Damping of concentration noise by a blend tank

A well-mixed tank of volume V, fed and drained at the volumetric flow Q, has the residence time τ = V/Q. If the inlet concentration fluctuates with variance σ² and exponential correlation time tc, the outlet concentration in the steady statistical state has the variance

σy² = σ² tc/(tc + τ).   (1)

The outlet variance is below the inlet variance for every τ > 0, and it equals half the inlet variance at τ = tc. The derivation below starts from the silica balance of the tank and obtains (1) in the time domain, then again from a moment equation and from the frequency response.

1. Premises and conventions

The concentration c is the mass of silica per volume of slurry. The following premises are used.

(a) The tank is well mixed: at each instant the concentration is the same everywhere in the tank, and the outlet stream has this concentration.

(b) The slurry volume V in the tank and the inlet flow Q are constant, and volumes add on mixing.

(c) Silica neither enters nor leaves the slurry inside the tank by settling, deposition, dissolution or reaction.

(d) The inlet concentration is c_in(t) = c̄ + x(t), where c̄ is a constant and x is a stationary random function with mean zero and autocovariance

R(s) = ⟨x(t + s) x(t)⟩ = σ² exp(−|s|/tc), with tc > 0.   (2)

Angle brackets denote the average over the ensemble of possible inlet histories, and s is the time lag. At s = 0, equation (2) gives the inlet variance σ². The function R is continuous, so x is continuous in mean square. The time integrals and derivatives of random functions below are understood in the mean-square sense. No Gaussian distribution is assumed, because the variance of a linear response depends on the inlet statistics through the mean and autocovariance alone.

2. A drum supply with exponential correlation

Premise (d) follows from a simple model of drum changes. Let each drum have a uniform silica concentration that differs from c̄ by a random amount with mean zero and variance σ². Let the amounts for different drums be independent. Let the changes from one drum to the next form a Poisson process of rate 1/tc, independent of the drum concentrations.

Take two instants separated by the lag s. If no change occurs between them, both instants see the same drum, and the conditional average of the product of the two deviations is σ². If at least one change occurs, the two instants see different drums. The deviations are then independent with mean zero, and the conditional average of their product is zero. A Poisson process of rate 1/tc has no event in an interval of length |s| with probability exp(−|s|/tc). Multiplying this probability by σ² gives (2).

In this model tc is the mean time between drum changes, because the mean waiting time of a Poisson process is the inverse of its rate. The mean volume drawn between changes is therefore

Vd = Q tc.   (3)

The remaining derivation uses (2) and does not depend on this particular origin of the correlation.

3. Silica balance

Since volumes add on mixing and the tank volume is constant, the outlet flow equals the inlet flow Q. The silica mass in the tank is V c. It grows by the inflow Q c_in and falls by the outflow Q c. By premise (c) there is no further term, so

V dc/dt = Q c_in − Q c.   (4)

Write the tank concentration as c(t) = c̄ + y(t). The constant c̄ has zero time derivative and cancels between the two flow terms. Division by Q leaves

τ dy/dt = x − y, with τ = V/Q.   (5)

4. Response of the tank

Multiply (5) by exp(t/τ)/τ and move the term in y to the left:

exp(t/τ) dy/dt + (1/τ) exp(t/τ) y = (1/τ) exp(t/τ) x.

By the product rule the left side is the derivative of exp(t/τ) y. Integration from a starting time t₀ to t, followed by multiplication by exp(−t/τ), gives

y(t) = y(t₀) exp[−(t − t₀)/τ] + (1/τ) ∫ from t₀ to t of exp[−(t − u)/τ] x(u) du.   (6)

Let t₀ → −∞ with the variance of the starting value bounded. The first term then vanishes in mean square. With the age a = t − u as the new variable, the integral becomes

y(t) = ∫ from 0 to ∞ of g(a) x(t − a) da, where g(a) = (1/τ) exp(−a/τ).   (7)

The weight g is positive, and its integral over all ages is 1. The tank concentration is thus a weighted average of past inlet concentrations.

Since ⟨x⟩ = 0, averaging (7) gives ⟨y⟩ = 0: the mean outlet concentration is c̄. A shift of the time origin leaves the statistics of x in (2) unchanged, so the variance and autocovariance of y do not depend on the time origin either.

5. Outlet variance in the time domain

Square (7), using separate ages a and b in the two factors, and take the average. The two inlet times are t − a and t − b, so their lag has magnitude |a − b|. Hence

σy² = ∫ from 0 to ∞ da ∫ from 0 to ∞ db g(a) g(b) R(a − b).   (8)

The average may be moved inside the integrals because |R| ≤ σ² and g is integrable.

The integrand is unchanged when a and b are exchanged. The regions a > b and a < b therefore contribute equally, and it suffices to double the contribution of a > b. There put a = b + s with s > 0. At fixed b this gives da = ds, and the weights multiply to

g(b + s) g(b) = (1/τ²) exp(−2b/τ) exp(−s/τ).

The double integral now factorises:

σy² = 2σ² [(1/τ²) ∫ from 0 to ∞ of exp(−2b/τ) db] [∫ from 0 to ∞ of exp(−s/τ − s/tc) ds].   (9)

The integral over b is τ/2, so the first bracket is 1/(2τ). The second bracket is the inverse of the total decay rate:

1/(1/τ + 1/tc) = τ tc/(tc + τ).

Inserting both brackets in (9) gives

σy² = 2σ² × [1/(2τ)] × [τ tc/(tc + τ)] = σ² tc/(tc + τ),

which is (1).

6. The same variance from a moment equation

Multiply (5) by 2y/τ and average. Since 2y dy/dt is the derivative of y²,

d⟨y²⟩/dt = (2/τ)(⟨xy⟩ − ⟨y²⟩).   (10)

In the stationary state the left side is zero, and therefore ⟨xy⟩ = ⟨y²⟩ = σy². The covariance on the left of this equality follows from (7) and (2) by a single integral:

⟨x(t) y(t)⟩ = ∫ from 0 to ∞ of g(a) R(a) da = (σ²/τ) ∫ from 0 to ∞ of exp(−a/τ − a/tc) da = σ² tc/(tc + τ).   (11)

This confirms (1) without a double integral. It also gives the variance of the instantaneous difference between inlet and outlet:

⟨(x − y)²⟩ = σ² − 2⟨xy⟩ + σy² = σ² − σy² = σ² τ/(tc + τ).   (12)

The inlet variance thus splits into the outlet variance and the variance of the inlet-outlet difference.

7. The same variance from the frequency response

Define the power spectrum at angular frequency ω by S(ω) = ∫ R(s) exp(−iωs) ds, with s running from −∞ to ∞. The inverse transform at zero lag is then σ² = (1/2π) ∫ S(ω) dω. Since R is even, the sine part of the transform vanishes and

S(ω) = 2σ² ∫ from 0 to ∞ of exp(−s/tc) cos(ωs) ds = 2σ² tc/(1 + ω²tc²).   (13)

For an inlet signal exp(iωt), insert y = H exp(iωt) in (5). This gives iωτH = 1 − H, so

H = 1/(1 + iωτ) and |H|² = 1/(1 + ω²τ²).   (14)

The outlet spectrum is |H|² S. Its integral gives

σy² = (σ² tc/π) ∫ from −∞ to ∞ of dω/[(1 + ω²tc²)(1 + ω²τ²)].   (15)

For tc ≠ τ the integrand separates as

1/[(1 + ω²tc²)(1 + ω²τ²)] = [tc²/(1 + ω²tc²) − τ²/(1 + ω²τ²)]/(tc² − τ²).   (16)

Multiplying out the right side confirms this: the terms in ω²tc²τ² cancel in the numerator, and tc² − τ² remains. The integral of tc²/(1 + ω²tc²) over all ω is π tc, and that of the corresponding term in τ is π τ. The integral in (15) is therefore π(tc − τ)/(tc² − τ²) = π/(tc + τ), which again yields (1). The case tc = τ follows by continuity of both sides.

Equation (14) shows how the damping acts. At every nonzero frequency the tank reduces the spectral power, since |H|² < 1 for τ > 0. At zero frequency |H|² = 1, so the power there is unchanged.

8. Correlation of the outlet concentration

The tank changes the duration of the fluctuations as well as their variance. Let Ry(s) = ⟨y(t + s) y(t)⟩ for s ≥ 0. Write (5) at time t + s, multiply by y(t) and average:

τ dRy/ds = ⟨x(t + s) y(t)⟩ − Ry(s).   (17)

The covariance on the right follows from (7). The inlet times are t + s and t − a, whose lag is s + a, so

⟨x(t + s) y(t)⟩ = ∫ from 0 to ∞ of g(a) σ² exp[−(s + a)/tc] da = σy² exp(−s/tc),   (18)

where the remaining integral is the one in (11). The starting value of (17) is Ry(0) = σy². The integrating factor used in section 4 gives

Ry(s)/σy² = exp(−s/τ) + (1/τ) ∫ from 0 to s of exp[−(s − u)/τ] exp(−u/tc) du.

For tc ≠ τ the second term equals tc [exp(−s/tc) − exp(−s/τ)]/(tc − τ). Combining it with the first term gives

Ry(s)/σy² = [tc exp(−s/tc) − τ exp(−s/τ)]/(tc − τ).   (19)

For tc = τ the integrand in u is constant, and the result is (1 + s/τ) exp(−s/τ).

Define the integral correlation time as the integral of the normalised autocovariance over s from 0 to ∞. For the inlet it is tc. For the outlet, (19) gives

(tc² − τ²)/(tc − τ) = tc + τ.   (20)

The case tc = τ gives 2τ, in agreement with (20). Multiplication by (1) then shows that

σy² (tc + τ) = σ² tc.   (21)

The product of variance and integral correlation time is the same at inlet and outlet. The tank exchanges larger, shorter fluctuations for smaller, longer ones.

9. Averages over long times

The consequence for long averages follows directly from the balance. Integrate (5) from 0 to T and divide by T. With X and Y for the time averages of x and y over this interval,

X − Y = τ [y(T) − y(0)]/T.   (22)

The root-mean-square value of y(T) − y(0) is at most 2σy by the triangle inequality. The root-mean-square difference between the two averages is therefore at most 2τσy/T.

The variance of X is

⟨X²⟩ = (2/T²) ∫ from 0 to T of (T − s) R(s) ds,   (23)

because a lag of magnitude s occurs twice, each time over a range of length T − s. Multiply by T and let T → ∞. The term with s R(s) carries a factor 1/T and its integral stays finite, so it vanishes. What remains is

T⟨X²⟩ → 2σ² tc.   (24)

The root-mean-square value of X thus falls as 1/√T, whereas the bound on its difference from Y falls as 1/T. For long averaging times the inlet and outlet averages have the same leading variance. The tank reduces instantaneous deviations, and a persistent offset of the supply passes through it.

10. Choice of tank volume

Let ρ = τ/tc. Division of (1) by σ² gives

σy²/σ² = 1/(1 + ρ), and σy/σ = 1/√(1 + ρ).   (25)

Both ratios are below 1 for every ρ > 0 and decrease as ρ grows. A residence time shorter than tc therefore also reduces the fluctuations. At ρ = 1 the variance is halved, while the standard deviation is divided by √2. Halving the standard deviation requires 1 + ρ = 4, hence τ = 3tc.

The derivative of the variance ratio with respect to ρ is −1/(1 + ρ)². Its magnitude decreases with ρ, so at fixed Q and tc each further equal increment of volume removes less variance than the one before it.

For a required outlet standard deviation σr, with 0 < σr < σ, set σy = σr in (1). Then 1 + τ/tc = σ²/σr², and since V = Qτ,

V = Q tc (σ²/σr² − 1).   (26)

For the drum model of section 2, equations (3) and (25) combine to

σy²/σ² = Vd/(Vd + V).   (27)

The variance ratio is then set by the tank volume relative to the mean volume drawn per drum. If Vd is held fixed while Q changes, tc and τ change in the same proportion and the ratio stays the same.

11. Numerical illustration: silica solids varying between drums

Consider a model silica slurry supply whose solids concentration varies between drums with the correlation time tc = 8 h. The assumed mean concentration is 120 kg/m³, and the assumed inlet standard deviation is 3 kg/m³. The flow is Q = 0.025 m³/h and the tank volume is V = 0.3 m³.

The residence time is τ = V/Q = 12 h. Equation (1) gives the variance ratio

σy²/σ² = tc/(tc + τ) = 0.400.

The outlet standard deviation is the inlet value times the square root of this ratio, σy = 1.90 kg/m³. Relative to the mean concentration, the standard deviation falls from 2.50 % at the inlet to 1.58 % at the outlet. By (20), the integral correlation time rises from 8 h to 20 h.

A smaller tank of 0.1 m³ at the same flow has a residence time of 4 h, which is shorter than tc. Its outlet standard deviation is 2.45 kg/m³, still below the inlet value.

If the outlet standard deviation is required to be 1.5 kg/m³, equation (26) gives the tank volume V = 0.600 m³. In the drum model the mean volume drawn per drum is Vd = Q tc = 0.200 m³, so the required tank holds 3 times this volume.

The choice of tank volume by equation (26) can be read from a plot of σy against V, drawn here for fixed Q = 0.025 m³/h, tc = 8 h and σ = 3 kg/m³. The curve starts at the inlet value and falls less and less steeply as the tank grows. It crosses the required 1.5 kg/m³ at V = 0.600 m³.

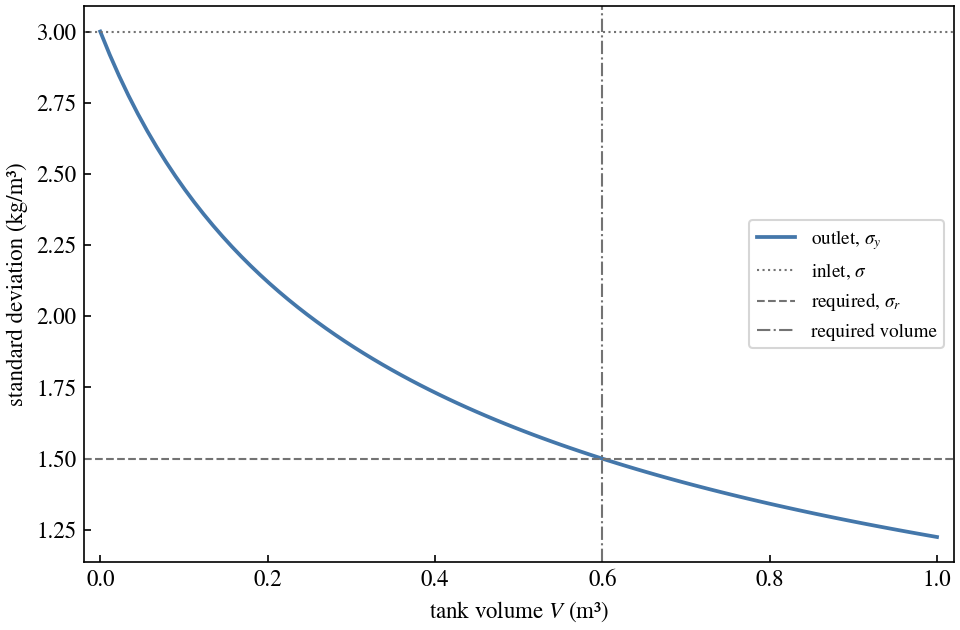

